\section{Chemical Potentials of a Hull Facet}

A facet of the lower convex hull fixes one chemical potential for each component. The derivation below obtains these potentials from the minimum of the Gibbs energy at fixed amounts of the components, and then specialises the result to a binary system and to the tie-line between Cu$_2$O and CuO.

\subsection{Premises and conventions}

Consider $C$ components, labelled $i=1,\dots,C$, and a finite list of candidate phases, labelled $k$. The following premises are used.

\begin{enumerate}
\item Temperature and pressure are fixed. Each candidate phase has a fixed composition, with $\nu_{ki}\ge 0$ atoms of component $i$ in one formula unit, and a fixed Gibbs energy $g_k$ per formula unit.
\item The Gibbs energy of a mixture of phases is the sum of the Gibbs energies of its parts. Interfaces contribute nothing.
\item The amounts $n_k\ge 0$ of formula units are treated as continuous variables.
\end{enumerate}

Let $b_i$ be the number of atoms of component $i$ in the whole system. The equilibrium Gibbs energy is
\begin{equation}
G(b)=\min_{n\ge 0}\sum_k n_k g_k
\quad\text{subject to}\quad
\sum_k n_k\nu_{ki}=b_i ,
\label{eq:min}
\end{equation}
and the chemical potentials are defined, wherever the derivatives exist, by
\begin{equation}
\mu_i=\frac{\partial G}{\partial b_i}.
\label{eq:mudef}
\end{equation}
They are energies per atom. At zero temperature the Gibbs energy equals the enthalpy, and at zero temperature and zero pressure it equals the energy.

To draw the hull, each phase is referred to one atom. With $N_k=\sum_i\nu_{ki}$, its atomic fractions and its Gibbs energy per atom are
\begin{equation}
x_{ki}=\frac{\nu_{ki}}{N_k},\qquad \hat g_k=\frac{g_k}{N_k},\qquad \sum_i x_{ki}=1 .
\label{eq:peratom}
\end{equation}
A facet of the lower hull is spanned by $C$ phases with affinely independent composition points, such that no candidate phase lies below the hyperplane through their $C$ energy points. These $C$ phases are labelled $j=1,\dots,C$.

\subsection{The hyperplane through the facet}

The hyperplane is the graph of an affine function of the atomic fractions, $\ell(x)=c_0+\sum_i c_i x_i$. Because $\sum_i x_i=1$, the constant can be absorbed:
\begin{equation}
\ell(x)=c_0\sum_i x_i+\sum_i c_i x_i=\sum_i m_i x_i,\qquad m_i=c_0+c_i .
\label{eq:plane}
\end{equation}
At the corner of the composition simplex where $x_i=1$, the function has the value $m_i$. The numbers $m_i$ are therefore the intercepts of the hyperplane at the pure components.

The hyperplane passes through the $C$ energy points of the facet, so that $\sum_i x_{ji}m_i=\hat g_j$ for each $j$. Collect the fractions in the matrix $X$, with one row for each phase and one column for each component, and the energies $\hat g_j$ in the column $E$. Then
\begin{equation}
X m=E .
\label{eq:linear}
\end{equation}

This system has one solution if the rows of $X$ are linearly independent. Suppose that $\sum_j\lambda_j x_{ji}=0$ for every $i$. Summing over $i$ gives $\sum_j\lambda_j=0$. Affine independence of the composition points means that these two conditions together force every $\lambda_j$ to vanish. The rows are thus linearly independent, $X$ is invertible, and
\begin{equation}
m=X^{-1}E .
\label{eq:m}
\end{equation}

The same $m$ follows from data per formula unit. Let $D$ be the diagonal matrix with the positive entries $N_j$. Passing from atoms to formula units replaces $X$ by $DX$ and $E$ by $DE$, and
\begin{equation}
(DX)^{-1}(DE)=X^{-1}D^{-1}DE=X^{-1}E .
\label{eq:scale}
\end{equation}
The rows of $X$ and the entries of $E$ must refer to the same quantity of each phase. With this convention $X$ may hold atomic fractions and $E$ energies per atom, or $X$ may hold atom counts and $E$ energies per formula unit.

\subsection{The intercepts are the chemical potentials}

It remains to show that $m_i$ equals the derivative in \eqref{eq:mudef}. Since no candidate phase lies below the hyperplane, $\hat g_k\ge\sum_i x_{ki}m_i$. Multiplication by $N_k>0$ gives
\begin{equation}
g_k\ge\sum_i\nu_{ki}m_i\quad\text{for every } k,
\label{eq:support}
\end{equation}
with equality for the phases of the facet.

Take any amounts $n_k\ge0$ that satisfy the constraints in \eqref{eq:min}. Multiplying \eqref{eq:support} by $n_k$ and summing over $k$ yields
\begin{equation}
\sum_k n_k g_k\ \ge\ \sum_i m_i\sum_k n_k\nu_{ki}=\sum_i m_i b_i .
\label{eq:bound}
\end{equation}
The right-hand side does not depend on how the atoms are distributed over the phases. It is a lower bound for the Gibbs energy of every permitted mixture.

Now let the overall composition lie inside the facet. This means that $b$ can be made from the $C$ facet phases with positive amounts $n_j$. For such a mixture equality holds in \eqref{eq:support} for each phase present, and hence in \eqref{eq:bound}. The bound is attained, and
\begin{equation}
G(b)=\sum_i m_i b_i .
\label{eq:G}
\end{equation}

The amounts follow from $b$ by inversion of the constraints. With $X$ and $E$ taken per formula unit, $b=X^{\mathsf T}n$, so that $n=(X^{\mathsf T})^{-1}b$. These amounts are continuous functions of $b$. If they are positive at one $b$, they remain positive in a neighbourhood of it, and \eqref{eq:G} holds throughout that neighbourhood with the same $m$. Differentiation is therefore permitted and gives $\partial G/\partial b_i=m_i$. Hence
\begin{equation}
\boxed{\;\mu=X^{-1}E\;}
\label{eq:result}
\end{equation}
at every overall composition inside the facet. The right-hand side contains the properties of the facet phases and not the amounts in which they are present, so the chemical potentials are constant over the interior of the facet.

\subsection{Change of reference}

Energies are often needed relative to reference states of the components. Let $\mu_i^0$ be the Gibbs energy per atom of component $i$ in its reference state. The formation energies of the facet phases form the column $E^{\mathrm f}=E-X\mu^0$, and
\begin{equation}
X^{-1}E^{\mathrm f}=X^{-1}E-\mu^0=\mu-\mu^0\equiv\Delta\mu .
\label{eq:ref}
\end{equation}
Formation energies inserted in \eqref{eq:result} thus give chemical potentials relative to the reference states. The facets themselves are unchanged, because the same linear function $\sum_i x_i\mu_i^0$ is subtracted from the energy of every phase and from the hyperplane.

\subsection{The binary system}

For components A and B let $x$ be the atomic fraction of B. A facet is now a tie-line between two phases with fractions $x_1<x_2$ and enthalpies $H_1$, $H_2$ per atom at zero temperature. The matrix and its inverse are
\begin{equation}
X=\begin{pmatrix}1-x_1&x_1\\1-x_2&x_2\end{pmatrix},\qquad
X^{-1}=\frac{1}{x_2-x_1}\begin{pmatrix}x_2&-x_1\\-(1-x_2)&1-x_1\end{pmatrix},
\label{eq:binX}
\end{equation}
since $\det X=(1-x_1)x_2-x_1(1-x_2)=x_2-x_1$. Equation \eqref{eq:result} becomes
\begin{equation}
\mu_{\mathrm A}=\frac{x_2H_1-x_1H_2}{x_2-x_1},\qquad
\mu_{\mathrm B}=\frac{(1-x_1)H_2-(1-x_2)H_1}{x_2-x_1}.
\label{eq:binmu}
\end{equation}

Introduce the slope of the tie-line and the enthalpy on it,
\begin{equation}
s=\frac{H_2-H_1}{x_2-x_1},\qquad H(x)=H_1+s\,(x-x_1).
\label{eq:slope}
\end{equation}
In the first numerator of \eqref{eq:binmu} write $x_2H_1-x_1H_2=(x_2-x_1)H_1-x_1(H_2-H_1)$. In the second write $(1-x_1)H_2-(1-x_2)H_1=(x_2-x_1)H_1+(1-x_1)(H_2-H_1)$. Division by $x_2-x_1$ gives
\begin{equation}
\mu_{\mathrm A}=H_1-x_1s,\qquad \mu_{\mathrm B}=H_1+(1-x_1)s .
\label{eq:binend}
\end{equation}
From \eqref{eq:slope}, $H_1=H(x)-s(x-x_1)$. Substitution removes $x_1$:
\begin{equation}
\boxed{\;\mu_{\mathrm A}=H(x)-x\,s,\qquad \mu_{\mathrm B}=H(x)+(1-x)\,s\;}
\label{eq:intercepts}
\end{equation}
for every $x$ between $x_1$ and $x_2$. Although $H(x)$ and $x$ vary along the tie-line, their changes cancel in both expressions. The difference of the two potentials is the slope, $\mu_{\mathrm B}-\mu_{\mathrm A}=s$.

The signs can be confirmed by direct differentiation. With $N=b_{\mathrm A}+b_{\mathrm B}$ and $x=b_{\mathrm B}/N$, the total enthalpy is $N H(x)$. The derivatives of the fraction are $\partial x/\partial b_{\mathrm A}=-x/N$ and $\partial x/\partial b_{\mathrm B}=(1-x)/N$. The product rule then reproduces \eqref{eq:intercepts}.

\subsection{The tie-line between Cu$_2$O and CuO}

Let A be copper and B oxygen. The candidate phases of the model are Cu, Cu$_2$O, CuO and O$_2$. The reference states are elemental copper and the O$_2$ phase, the latter counted per atom, so that $\mu_{\mathrm O}^0$ is half the energy of one molecule. Let $E_1$ and $E_2$ be the formation energies of Cu$_2$O and CuO per formula unit. With the columns ordered as Cu, O, equation \eqref{eq:ref} reads
\begin{equation}
\begin{pmatrix}\Delta\mu_{\mathrm{Cu}}\\ \Delta\mu_{\mathrm O}\end{pmatrix}
=\begin{pmatrix}2&1\\1&1\end{pmatrix}^{-1}\begin{pmatrix}E_1\\E_2\end{pmatrix}
=\begin{pmatrix}1&-1\\-1&2\end{pmatrix}\begin{pmatrix}E_1\\E_2\end{pmatrix},
\label{eq:cumatrix}
\end{equation}
and therefore
\begin{equation}
\Delta\mu_{\mathrm{Cu}}=E_1-E_2,\qquad \Delta\mu_{\mathrm O}=2E_2-E_1 .
\label{eq:cuo}
\end{equation}
The second result is the energy of the reaction $\mathrm{Cu_2O}+\tfrac12\mathrm{O_2}\to 2\,\mathrm{CuO}$, which takes up one oxygen atom.

The tie-line is a facet if neither element lies below it. By \eqref{eq:support}, with the formation energies of the elements equal to zero, the conditions are $\Delta\mu_{\mathrm{Cu}}\le0$ and $\Delta\mu_{\mathrm O}\le0$, that is
\begin{equation}
E_1\le E_2,\qquad 2E_2\le E_1 .
\label{eq:cond}
\end{equation}

The value of $\Delta\mu_{\mathrm O}$ on the tie-line also separates the ranges of the two oxides. Suppose that a single oxide is in equilibrium with reservoirs of copper and oxygen atoms. Its energy must equal the energy of its atoms in the reservoirs, and no other phase may have a lower energy than its atoms have there. For Cu$_2$O the first condition gives $\Delta\mu_{\mathrm{Cu}}=(E_1-\Delta\mu_{\mathrm O})/2$. The second condition, applied to CuO, requires
\begin{equation}
\frac{E_1-\Delta\mu_{\mathrm O}}{2}+\Delta\mu_{\mathrm O}\le E_2
\quad\Longrightarrow\quad
\Delta\mu_{\mathrm O}\le 2E_2-E_1 .
\label{eq:upper}
\end{equation}
Applied to elemental copper, it requires $\Delta\mu_{\mathrm{Cu}}\le0$, or $\Delta\mu_{\mathrm O}\ge E_1$. The range of Cu$_2$O is thus
\begin{equation}
E_1\le\Delta\mu_{\mathrm O}\le 2E_2-E_1 ,
\label{eq:window}
\end{equation}
where the remaining condition $\Delta\mu_{\mathrm O}\le0$ is already ensured by \eqref{eq:cond}.

For CuO the first condition gives $\Delta\mu_{\mathrm{Cu}}=E_2-\Delta\mu_{\mathrm O}$. Stability against Cu$_2$O requires $2(E_2-\Delta\mu_{\mathrm O})+\Delta\mu_{\mathrm O}\le E_1$, hence $\Delta\mu_{\mathrm O}\ge2E_2-E_1$. The tie-line value is the upper limit for Cu$_2$O and a lower limit for CuO.

\subsection{Numerical illustration}

Take zero temperature and zero pressure, and let the model have the assumed formation energies $E_1=-1.7$ eV per formula unit of Cu$_2$O and $E_2=-1.6$ eV per formula unit of CuO. The results below belong to this model. Equation \eqref{eq:cuo} gives
\begin{equation}
\Delta\mu_{\mathrm{Cu}}=-0.100\ \mathrm{eV},\qquad
\Delta\mu_{\mathrm O}=-1.50\ \mathrm{eV}.
\label{eq:num}
\end{equation}
Both values are negative, so the conditions \eqref{eq:cond} are met and the tie-line is a facet of the hull.

The intercept construction uses energies per atom. The oxygen fractions are $x_1=1/3$ and $x_2=1/2$, and the formation energies per atom are $H_1=E_1/3=-0.567$ eV and $H_2=E_2/2=-0.800$ eV. The slope is $s=-1.40$ eV. At the overall fraction $x=2/5$ the tie-line has the energy $H=-0.660$ eV per atom, and \eqref{eq:intercepts} gives
\begin{equation}
\Delta\mu_{\mathrm O}=H+\tfrac35 s=-1.50\ \mathrm{eV},\qquad
\Delta\mu_{\mathrm{Cu}}=H-\tfrac25 s=-0.100\ \mathrm{eV},
\label{eq:numint}
\end{equation}
in agreement with \eqref{eq:num}.

The intercept construction extends the tie-line between Cu$_2$O and CuO to the pure components, as plotted here together with the lower hull for $E_1=-1.7$ eV and $E_2=-1.6$ eV. The extended line meets the copper side, $x=0$, at $\Delta\mu_{\mathrm{Cu}}$ and the oxygen side, $x=1$, at $\Delta\mu_{\mathrm O}$. It coincides with the hull between the two oxides and runs below it elsewhere, so neither element lies below the line.

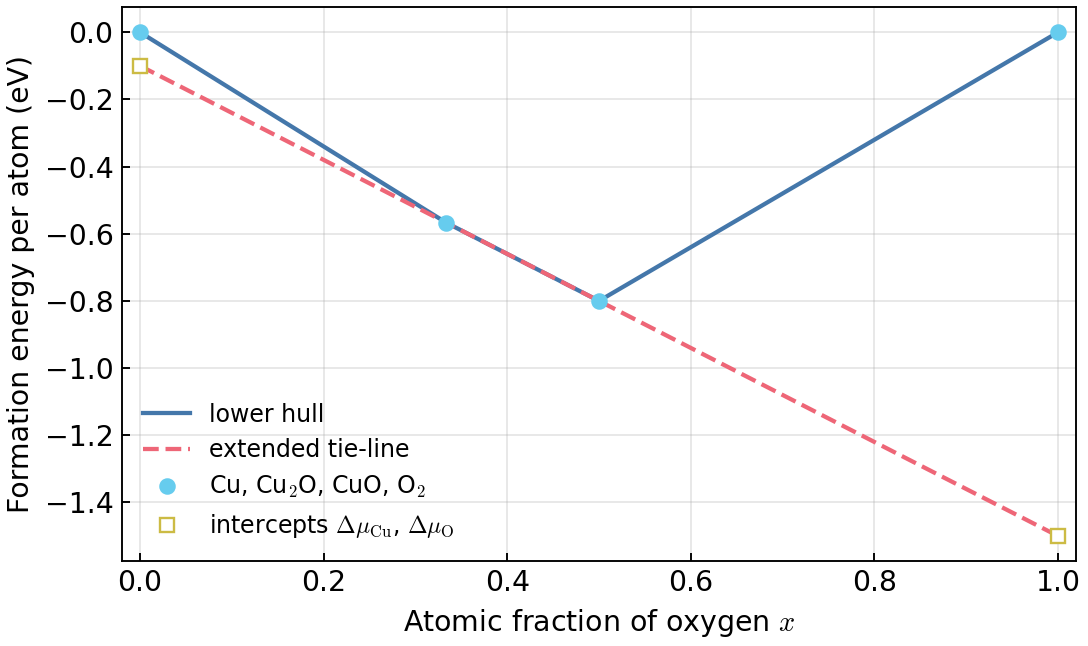

The minimum itself can be checked for three copper atoms and two oxygen atoms, which have this overall fraction. Four pairs of candidate phases can supply these atoms:

\begin{center}
\begin{tabular}{lc}
\hline
Mixture & Formation energy (eV)\\
\hline
$\mathrm{Cu_2O}+\mathrm{CuO}$ & $-3.30$\\
$\mathrm{Cu}+2\,\mathrm{CuO}$ & $-3.20$\\
$\tfrac32\mathrm{Cu_2O}+\tfrac14\mathrm{O_2}$ & $-2.55$\\
$3\,\mathrm{Cu}+\mathrm{O_2}$ & $0$\\
\hline
\end{tabular}
\end{center}

The mixture of the two oxides has the lowest energy. It equals $3\Delta\mu_{\mathrm{Cu}}+2\Delta\mu_{\mathrm O}=-3.30$ eV, as \eqref{eq:G} requires.

By \eqref{eq:window}, Cu$_2$O in this model is stable for $\Delta\mu_{\mathrm O}$ between $-1.70$ eV and $-1.50$ eV, a range of width $0.200$ eV. On the Cu$_2$O--CuO tie-line the oxygen chemical potential is $-1.50$ eV relative to half the energy of an O$_2$ molecule, whatever the proportions of the two oxides.